# One-centre products of Gaussians and their effective exponents

Lengths are in bohr, exponents in bohr$^{-2}$ and repulsion integrals in hartree. All functions share one centre. The $Y_{lm}$ are orthonormal complex spherical harmonics with the Condon–Shortley phase. A *standard Gaussian* is the unnormalised function

$$g^a_{lm}(\mathbf r)=r^l e^{-ar^2}\,Y_{lm}(\hat{\mathbf r}),\qquad a>0,$$

in which the power of $r$ equals the angular momentum. A *shell* $(l,a)$ is the set of these $2l+1$ functions; real harmonics span the same shell. An *auxiliary set* is a set of standard Gaussians in which products of orbital functions are expanded.

Each note below is attached to a few words of this statement:

> The products of the shells $(l_1,a)$ and $(l_2,b)$ span the functions $r^n e^{-(a+b)r^2}Y_{LM}$, with $n=l_1+l_2$ and $L$ running from $\lvert l_1-l_2\rvert$ to $n$ in steps of 2. Each is replaced by a standard Gaussian of the same mean radius, which fixes an effective exponent. The replacements generate an auxiliary set for fitting two-electron integrals.

We abbreviate

$$\sigma=a+b,\qquad f_{nLM}=r^n e^{-\sigma r^2}\,Y_{LM}.$$

## 1. At "span" and "in steps of 2"

**Problem.** Show that each product of the two shells is a combination of the stated $f_{nLM}$, and that each of these is in turn a combination of products. Find the dimension of the space.

**Solution.** The radial factors multiply to $r^n e^{-\sigma r^2}$, whatever $m_1$ and $m_2$ are. The angular factors obey the Clebsch–Gordan series

$$Y_{l_1m_1}Y_{l_2m_2}=\sum_{L=\lvert l_1-l_2\rvert}^{n}A_L\,\langle l_1m_1\,l_2m_2\vert LM\rangle\,Y_{LM},$$

with $M=m_1+m_2$ and

$$A_L=\sqrt{\frac{(2l_1+1)(2l_2+1)}{4\pi(2L+1)}}\;\langle l_10\,l_20\vert L0\rangle .$$

Under $\mathbf r\to-\mathbf r$ the product acquires the sign $(-1)^n$, and $Y_{LM}$ the sign $(-1)^L$. Terms with odd $n-L$ therefore vanish, which gives the steps of 2.

The converse requires that none of the remaining $A_L$ is zero. For even $n-L$ the number $G=(n+L)/2$ is an integer, and Racah's closed form reads

$$\langle l_10\,l_20\vert L0\rangle^2=(2L+1)\frac{(2G-2l_1)!\,(2G-2l_2)!\,(2G-2L)!}{(2G+1)!}\left[\frac{G!}{(G-l_1)!\,(G-l_2)!\,(G-L)!}\right]^2 .$$

For $L$ in the stated range no factorial has a negative argument, so $A_L\neq0$. The orthogonality of the Clebsch–Gordan coefficients then inverts the series:

$$f_{nLM}=\frac1{A_L}\sum_{m_1,m_2}\langle l_1m_1\,l_2m_2\vert LM\rangle\;g^a_{l_1m_1}\,g^b_{l_2m_2}.$$

The two spaces thus coincide, provided that both shells are complete in $m$. With $l_<$ and $l_>$ the smaller and the larger of $l_1$ and $l_2$, the dimension is

$$\sum_{j=0}^{l_<}\bigl[2(l_>-l_<+2j)+1\bigr]=(l_<+1)(2l_>+1).$$

For $l_<>0$ this is less than the number of products, $(2l_<+1)(2l_>+1)$.

## 2. At the power $r^n$

**Problem.** Write out the products of two p shells. Then show that $f_{nLM}$ with $L<n$ is not a finite combination of standard Gaussians on the same centre.

**Solution.** A p shell is spanned by $x$, $y$ and $z$ times a Gaussian. The nine products contain six independent polynomials, each multiplied by $e^{-\sigma r^2}$:

$$L=0:\quad r^2;\qquad L=2:\quad xy,\;\; yz,\;\; zx,\;\; x^2-y^2,\;\; 3z^2-r^2 .$$

The three missing combinations are the antisymmetric ones, such as

$$\bigl(xe^{-ar^2}\bigr)\bigl(ye^{-br^2}\bigr)-\bigl(ye^{-ar^2}\bigr)\bigl(xe^{-br^2}\bigr)=0,$$

which vanish for $a\neq b$ as well. The five $L=2$ functions form a standard d shell. The $L=0$ function $r^2e^{-\sigma r^2}$ is spherical but vanishes at the nucleus, where a standard s Gaussian has its maximum.

For the general case put $w=r^2$. Functions $w^\nu e^{-\sigma w}$ with integers $\nu\ge0$ and distinct pairs $(\nu,\sigma)$ are linearly independent. To see this, suppose that $\sum_iP_i(w)e^{-\sigma_iw}=0$ with distinct $\sigma_i$ and nonzero polynomials $P_i$. Divide by the exponential with the smallest $\sigma_i$ and let $w\to\infty$. All other terms tend to zero, so the polynomial of that exponential tends to zero too, which a nonzero polynomial cannot do.

Now project a supposed finite expansion of $f_{nLM}$ onto $Y_{LM}$ and divide by $r^L$. This leaves

$$w^\nu e^{-\sigma w}=\sum_i c_i\,e^{-\gamma_iw},\qquad \nu=\frac{n-L}{2},$$

which contradicts the independence when $\nu\ge1$. The component with $L=n$ is already a standard Gaussian. For each lower component, the replacement is an approximation and needs a criterion.

## 3. At "mean radius"

**Problem.** Define the mean radius with the weight $\lvert f\rvert^2$, as for a normalised orbital. Evaluate it for $f_{nLM}$.

**Solution.** The substitution $t=\lambda r^2$ in Euler's integral gives, for $\lambda>0$ and $q>-1$,

$$\int_0^\infty r^q e^{-\lambda r^2}\,dr=\frac{\Gamma\bigl(\tfrac{q+1}{2}\bigr)}{2\,\lambda^{(q+1)/2}}. \tag{1}$$

The angular integral of $\lvert Y_{LM}\rvert^2$ is 1. Squaring doubles both the power and the exponent, and the volume element adds $r^2$. Hence

$$\langle r\rangle=\frac{\int_0^\infty r^{2n+3}e^{-2\sigma r^2}dr}{\int_0^\infty r^{2n+2}e^{-2\sigma r^2}dr}=\frac{\Gamma(n+2)}{\Gamma(n+\frac32)}\,\frac1{\sqrt{2\sigma}}. \tag{2}$$

The normalisation of $f$ cancels, and $L$ does not appear: all components of one shell pair have the same mean radius. A standard Gaussian $g^\gamma_{LM}$ is the case $n\to L$, $\sigma\to\gamma$ of (2), so its mean radius does depend on $L$.

## 4. At "effective exponent"

**Problem.** Find the $\gamma$ for which $g^\gamma_{LM}$ has the mean radius of $f_{nLM}$, and show that $\gamma\le\sigma$. Does the answer depend on the choice of weight?

**Solution.** By (2) the condition is

$$\frac{\Gamma(L+2)}{\Gamma(L+\frac32)\sqrt{2\gamma}}=\frac{\Gamma(n+2)}{\Gamma(n+\frac32)\sqrt{2\sigma}} .$$

The left side falls monotonically from infinity to zero as $\gamma$ grows, so there is one solution. Squaring gives

$$\boxed{\;\gamma=\kappa_{nL}\,(a+b),\qquad \kappa_{nL}=\left[\frac{\Gamma(L+2)\,\Gamma(n+\frac32)}{\Gamma(L+\frac32)\,\Gamma(n+2)}\right]^2 .\;} \tag{3}$$

Since $\Gamma(z+1)=z\Gamma(z)$, raising the power of $r$ from $j$ to $j+1$ multiplies the mean radius (2) by $(2j+4)/(2j+3)$. Collecting the steps from $L$ to $n$ turns the gamma functions into a rational number:

$$\kappa_{nL}=\prod_{j=L}^{n-1}\left(\frac{2j+3}{2j+4}\right)^2 . \tag{4}$$

For $L=n$ the product is empty and $\gamma=a+b$, so the rule leaves a standard Gaussian unchanged. For $L<n$ each factor is below 1. The extra power $r^{n-L}$ moves the function outward, and its replacement follows by becoming more diffuse. For the spherical part of two p shells,

$$\kappa_{20}=\left(\frac34\cdot\frac56\right)^2=\frac{25}{64}.$$

The weight matters. If the radial factor itself is used in place of its square, (1) gives the mean radius

$$\frac{\Gamma(\frac n2+2)}{\Gamma(\frac n2+\frac32)\sqrt\sigma},$$

and matching $n=2$ to $L=0$ gives $\gamma/\sigma=9/16$. The weight $\lvert f\rvert^2$ is therefore a premise of (3).

## 5. At "replaced"

**Problem.** Calculate the normalised overlap of $f_{nLM}$ with $g^\gamma_{LM}$ as a function of $\tau=\gamma/\sigma$. Does (3) maximise it?

**Solution.** Put $\mu=(n+L+3)/2$. By (1) the overlap integral is $\Gamma(\mu)/[2(\sigma+\gamma)^\mu]$. The two squared norms are $\Gamma(n+\frac32)/[2(2\sigma)^{n+3/2}]$ and $\Gamma(L+\frac32)/[2(2\gamma)^{L+3/2}]$. Dividing by the norms gives

$$S(\tau)=\frac{\Gamma(\mu)}{\sqrt{\Gamma(n+\frac32)\,\Gamma(L+\frac32)}}\left(\frac{2}{1+\tau}\right)^{\mu}\tau^{(2L+3)/4}.$$

The scale $\sigma$ has dropped out, so tight and diffuse products of the same type are matched equally well. The logarithmic derivative,

$$\frac{d\ln S}{d\tau}=\frac{(2L+3)-(2n+3)\tau}{4\tau(1+\tau)},$$

changes sign from positive to negative at

$$\tau_S=\frac{2L+3}{2n+3}=\prod_{j=L}^{n-1}\frac{2j+3}{2j+5}.$$

Because $(2j+3)(2j+5)=(2j+4)^2-1$, each factor here exceeds the corresponding factor of (4). For $L<n$ the mean-radius rule thus gives a more diffuse function than the one of greatest overlap. The table shows the overlap at both exponents.

| Shells | $n$ | $L$ | $\kappa_{nL}$ | $\tau_S$ | $S(\kappa_{nL})$ | $S(\tau_S)$ |
|---|---|---|---|---|---|---|
| p × p | 2 | 0 | 0.3906 | 3/7 | 0.9494 | 0.9515 |
| p × d | 3 | 1 | 0.5317 | 5/9 | 0.9761 | 0.9769 |
| d × d | 4 | 2 | 0.6202 | 7/11 | 0.9861 | 0.9865 |
| d × d | 4 | 0 | 0.2422 | 3/11 | 0.8922 | 0.8958 |

## 6. At "fitting two-electron integrals"

**Problem.** A two-electron integral over real orbitals is the value of

$$(\rho\vert\rho')=\iint\frac{\rho^*(\mathbf r_1)\,\rho'(\mathbf r_2)}{\lvert\mathbf r_1-\mathbf r_2\rvert}\,d^3r_1\,d^3r_2$$

for two orbital products $\rho$ and $\rho'$. Show that this is a scalar product, and find the error made when both products are fitted in it.

**Solution.** Use the Fourier transform $\hat\rho(\mathbf k)=\int\rho\,e^{-i\mathbf k\cdot\mathbf r}d^3r$. The transform of $1/r$ is $4\pi/k^2$, and its $k^{-2}$ cancels the $k^2$ of the volume element. Parseval's theorem gives

$$(\rho\vert\rho')=\frac2\pi\int_0^\infty\overline{\hat\rho^{\,*}\hat\rho'}\;dk, \tag{5}$$

where the bar is the average over the directions of $\mathbf k$. For a nonzero sum of polynomials times Gaussians, $(\rho\vert\rho)$ is therefore finite and positive. By the Laplace expansion of $1/\lvert\mathbf r_1-\mathbf r_2\rvert$, components with different $(L,M)$ are orthogonal in this scalar product, so each can be fitted separately.

Take linearly independent auxiliary functions $g_P$, and define $V_{PQ}=(g_P\vert g_Q)$ and $v_P=(g_P\vert\rho)$. The residual $\delta=\rho-\sum_Pc_Pg_P$ has the least value of $(\delta\vert\delta)$ when it is orthogonal to each $g_P$, that is, when $Vc=v$. The cross terms between fits and residuals then vanish:

$$(\rho\vert\rho')=v^\dagger V^{-1}v'+(\delta\vert\delta'). \tag{6}$$

The first term is the factorised integral, and the second is its error. Three consequences follow.

- The error is zero if either product lies in the auxiliary span.
- A fitted self-repulsion cannot exceed $(\rho\vert\rho)$.
- Adding auxiliary functions cannot increase $(\delta\vert\delta)$, since the minimum is taken over a larger space.

## 7. At "replaced" again, in the Coulomb scalar product

**Problem.** What fraction of the self-repulsion of $f=r^2e^{-\sigma r^2}$ is recovered by the single function $g=e^{-\gamma r^2}$?

**Solution.** The transform of $e^{-\sigma r^2}$ is $(\pi/\sigma)^{3/2}e^{-k^2/4\sigma}$. Equations (5) and (1) give

$$J(\sigma,\gamma)=\bigl(e^{-\sigma r^2}\big\vert e^{-\gamma r^2}\bigr)=\frac{2\pi^{5/2}}{\sigma\gamma\sqrt{\sigma+\gamma}} .$$

By (6), one standard s Gaussian recovers the following fraction of the self-repulsion of another:

$$U(\tau)=\frac{J(\sigma,\gamma)^2}{J(\sigma,\sigma)\,J(\gamma,\gamma)}=\frac{2\sqrt\tau}{1+\tau},\qquad\tau=\frac\gamma\sigma. \tag{7}$$

A factor $r^2$ is produced by $-\partial/\partial\sigma$, so no new integral is needed:

$$(f\vert g)=-\frac{\partial J}{\partial\sigma}=\frac{3\sigma+2\gamma}{2\sigma(\sigma+\gamma)}\,J(\sigma,\gamma),$$

$$(f\vert f)=\left.\frac{\partial^2J}{\partial\sigma\,\partial\gamma}\right\vert_{\gamma=\sigma}=\frac{27}{16\sigma^2}\,J(\sigma,\sigma).$$

The recovered fraction is

$$C(\tau)=\frac{(f\vert g)^2}{(f\vert f)(g\vert g)}=\frac{8\sqrt\tau\,(3+2\tau)^2}{27\,(1+\tau)^3}. \tag{8}$$

The unscaled exponent gives $C(1)$ = 0.9259. The effective exponent raises this to $C(\kappa_{20})$ = 0.9846. Since

$$\frac{d\ln C}{d\tau}=\frac{(1-2\tau)(3+\tau)}{2\tau(1+\tau)(3+2\tau)},$$

the maximum lies at $\tau=1/2$, where $C$ = 0.9932. Equal mean radius, greatest overlap and least Coulomb error are thus three different criteria, with the ratios $25/64$, $3/7$ and $1/2$ for this product.

Both curves in the figure have broad maxima, so the mean-radius ratio $\kappa_{20}$, just to their left, gives up only 0.0021 in overlap and 0.0087 in recovered fraction. They show $S(\tau)$ of note 5 and $C(\tau)$ of (8) for the spherical part of a p × p product ($n=2$, $L=0$) and hold for every $\sigma$. The unscaled exponent, $\tau=1$ at the right edge, is clearly worse by either measure.

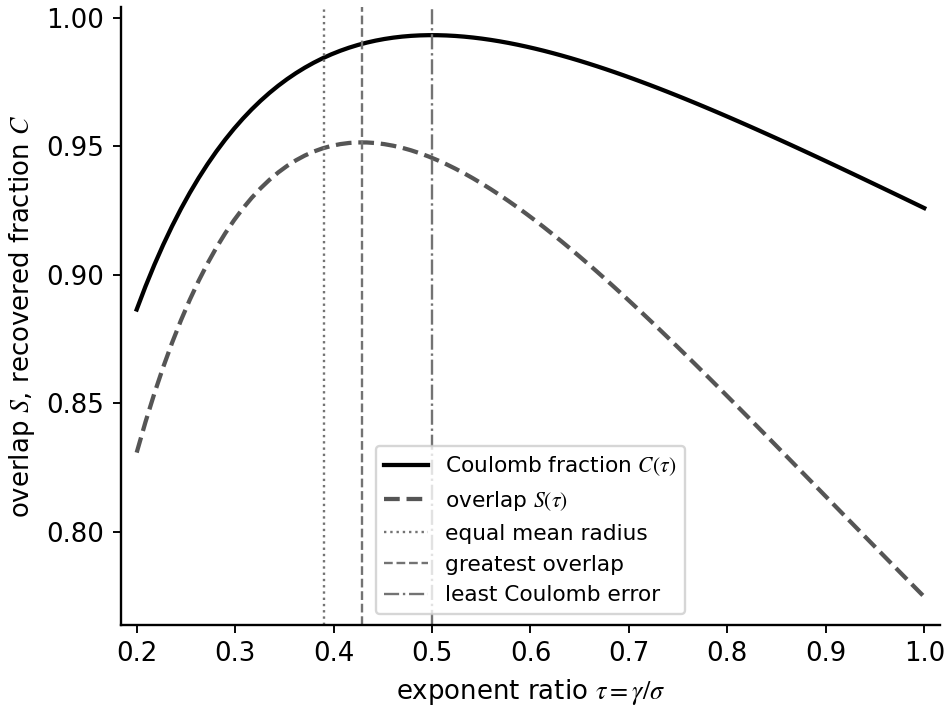

## 8. At "generate an auxiliary set": hydrogen in cc-pVTZ

**Problem.** Model the s and p part of the hydrogen cc-pVTZ basis by five s and two p primitive shells with assumed, rounded exponents:

- s shells $a_1,\dots,a_5$: 34, 5.1, 1.2, 0.33, 0.1;
- p shells $b_1,b_2$: 1.4, 0.39.

All numbers that follow belong to this model set. Generate the auxiliary shells from all shell pairs. Find the rank of the matrix of one-centre two-electron integrals, and the part of the product space that the auxiliary set contains.

**Solution.** A product of contracted functions is a combination of products of their primitives. The primitive product space therefore contains that of any contraction of these shells.

The 15 unordered s × s pairs have $n=L=0$, and the 10 s × p pairs have $n=L=1$. In both cases $\kappa=1$, and the auxiliary exponent is the plain sum. In the table the first five columns of sums give s shells, and the last two give p shells.

| Sum | $a_1$ | $a_2$ | $a_3$ | $a_4$ | $a_5$ | $b_1$ | $b_2$ |
|---|---|---|---|---|---|---|---|
| $a_1$ | 68.00 | 39.10 | 35.20 | 34.33 | 34.10 | 35.40 | 34.39 |
| $a_2$ | | 10.20 | 6.30 | 5.43 | 5.20 | 6.50 | 5.49 |
| $a_3$ | | | 2.40 | 1.53 | 1.30 | 2.60 | 1.59 |
| $a_4$ | | | | 0.66 | 0.43 | 1.73 | 0.72 |
| $a_5$ | | | | | 0.20 | 1.50 | 0.49 |

Each of the three p × p pairs has $n=2$. It gives a d shell of exponent $\sigma$ and an s shell of exponent $25\sigma/64$, both with the mean radius (2) of the product.

| Pair | d exponent | s exponent | $\langle r\rangle$ in bohr |
|---|---|---|---|
| $b_1,b_1$ | 2.80 | $\gamma_1$ = 1.094 | 0.763 |
| $b_1,b_2$ | 1.79 | $\gamma_2$ = 0.6992 | 0.954 |
| $b_2,b_2$ | 0.780 | $\gamma_3$ = 0.3047 | 1.45 |

The generated set has 18 s, 10 p and 3 d shells, or 63 functions. No exponent repeats within one $L$, so these functions are independent by note 2.

The 11 orbital primitives form 66 unordered products. Three combinations vanish, namely the antisymmetric ones of the pair $b_1,b_2$. The remaining components are independent, again by note 2. The integral matrix is the Gram matrix of the products in the scalar product (5), so it has order 66 and rank 63.

The auxiliary set contains 60 of these components unchanged; the other three are the functions $r^2e^{-\sigma r^2}$. By (6), the fit reproduces each integral in which at least one product is of type s × s, s × p or pure $L=2$.

Independent functions can still lie close together. By (7), the s × s shell of exponent $2a_4$ recovers the self-repulsion of the generated shell $\gamma_2$ up to the fraction $1-U(\gamma_2/2a_4)$ = 4.2 × 10⁻⁴. This bounds the relative residual $(\delta\vert\delta)/(g\vert g)$ of that shell if it is dropped and fitted by the rest.

## 9. At the last word: one hydrogen integral

**Problem.** For a normalised $p_x$ primitive of exponent $b$ in the same model set, calculate the self-repulsion of the density $\rho=p_x^2$. Find the relative deficit of the fit with the pair's own d shell and (i) its own s shell, (ii) all three s shells $\gamma_1,\gamma_2,\gamma_3$.

**Solution.** With $\sigma=2b$, the density and its transform are

$$\rho=2\sigma\Bigl(\frac\sigma\pi\Bigr)^{3/2}x^2e^{-\sigma r^2},\qquad\hat\rho=\Bigl(1-\frac{k_x^2}{2\sigma}\Bigr)e^{-k^2/4\sigma}.$$

The split $x^2=\frac13r^2+(x^2-\frac13r^2)$ separates $L=0$ from $L=2$. With $u=k_x/k$,

$$\hat\rho_0=\Bigl(1-\frac{k^2}{6\sigma}\Bigr)e^{-k^2/4\sigma},\qquad\hat\rho_2=-\frac{k^2}{2\sigma}\Bigl(u^2-\frac13\Bigr)e^{-k^2/4\sigma}.$$

The directional average of $(u^2-\frac13)^2$ is $4/45$. By (1), the weight $\frac2\pi e^{-k^2/2\sigma}$ has the integral $2\sqrt{b/\pi}$ over $k>0$, and under it the means of $k^2$ and $k^4$ are $\sigma$ and $3\sigma^2$. Equation (5) then gives

$$(\rho_0\vert\rho_0)=2\sqrt{\frac b\pi}\Bigl(1-\frac13+\frac1{12}\Bigr)=\frac32\sqrt{\frac b\pi},$$

$$(\rho_2\vert\rho_2)=2\sqrt{\frac b\pi}\cdot\frac34\cdot\frac4{45}=\frac2{15}\sqrt{\frac b\pi}.$$

Their sum is $(\rho\vert\rho)=\frac{49}{30}\sqrt{b/\pi}$, of which the spherical part carries the share $45/49$. The d shell contains $\rho_2$. If the s shells recover a fraction $Q$ of the spherical part, the relative deficit is therefore

$$\varepsilon=\frac{45}{49}\,(1-Q).$$

In case (i), $Q=C(\kappa_{20})$ for either value of $b$. The deficit is 1.42 %, against 6.80 % for an s shell with the unscaled exponent $2b$.

In case (ii), scale $\rho_0$ and the three s functions to unit self-repulsion. Their mutual Coulomb integrals are positive, so (6), (7) and (8) give

$$Q=v^{\mathsf T}V^{-1}v,\qquad V_{ij}=\sqrt{U(\gamma_i/\gamma_j)},\qquad v_i=\sqrt{C(\gamma_i/\sigma)}.$$

| Primitive | $(\rho\vert\rho)$ in hartree | Fit (i) in hartree | $\varepsilon$, case (i) | $\varepsilon$, case (ii) |
|---|---|---|---|---|
| $b_1$ | 1.090 | 1.075 | 1.42 % | 0.43 % |
| $b_2$ | 0.5755 | 0.5673 | 1.42 % | 0.0097 % |

The shells generated by the other p × p pairs reduce the deficit for both primitives. The full set of note 8 contains the functions of case (ii), so by note 6 its deficits for these two integrals lie between zero and the values in the last column.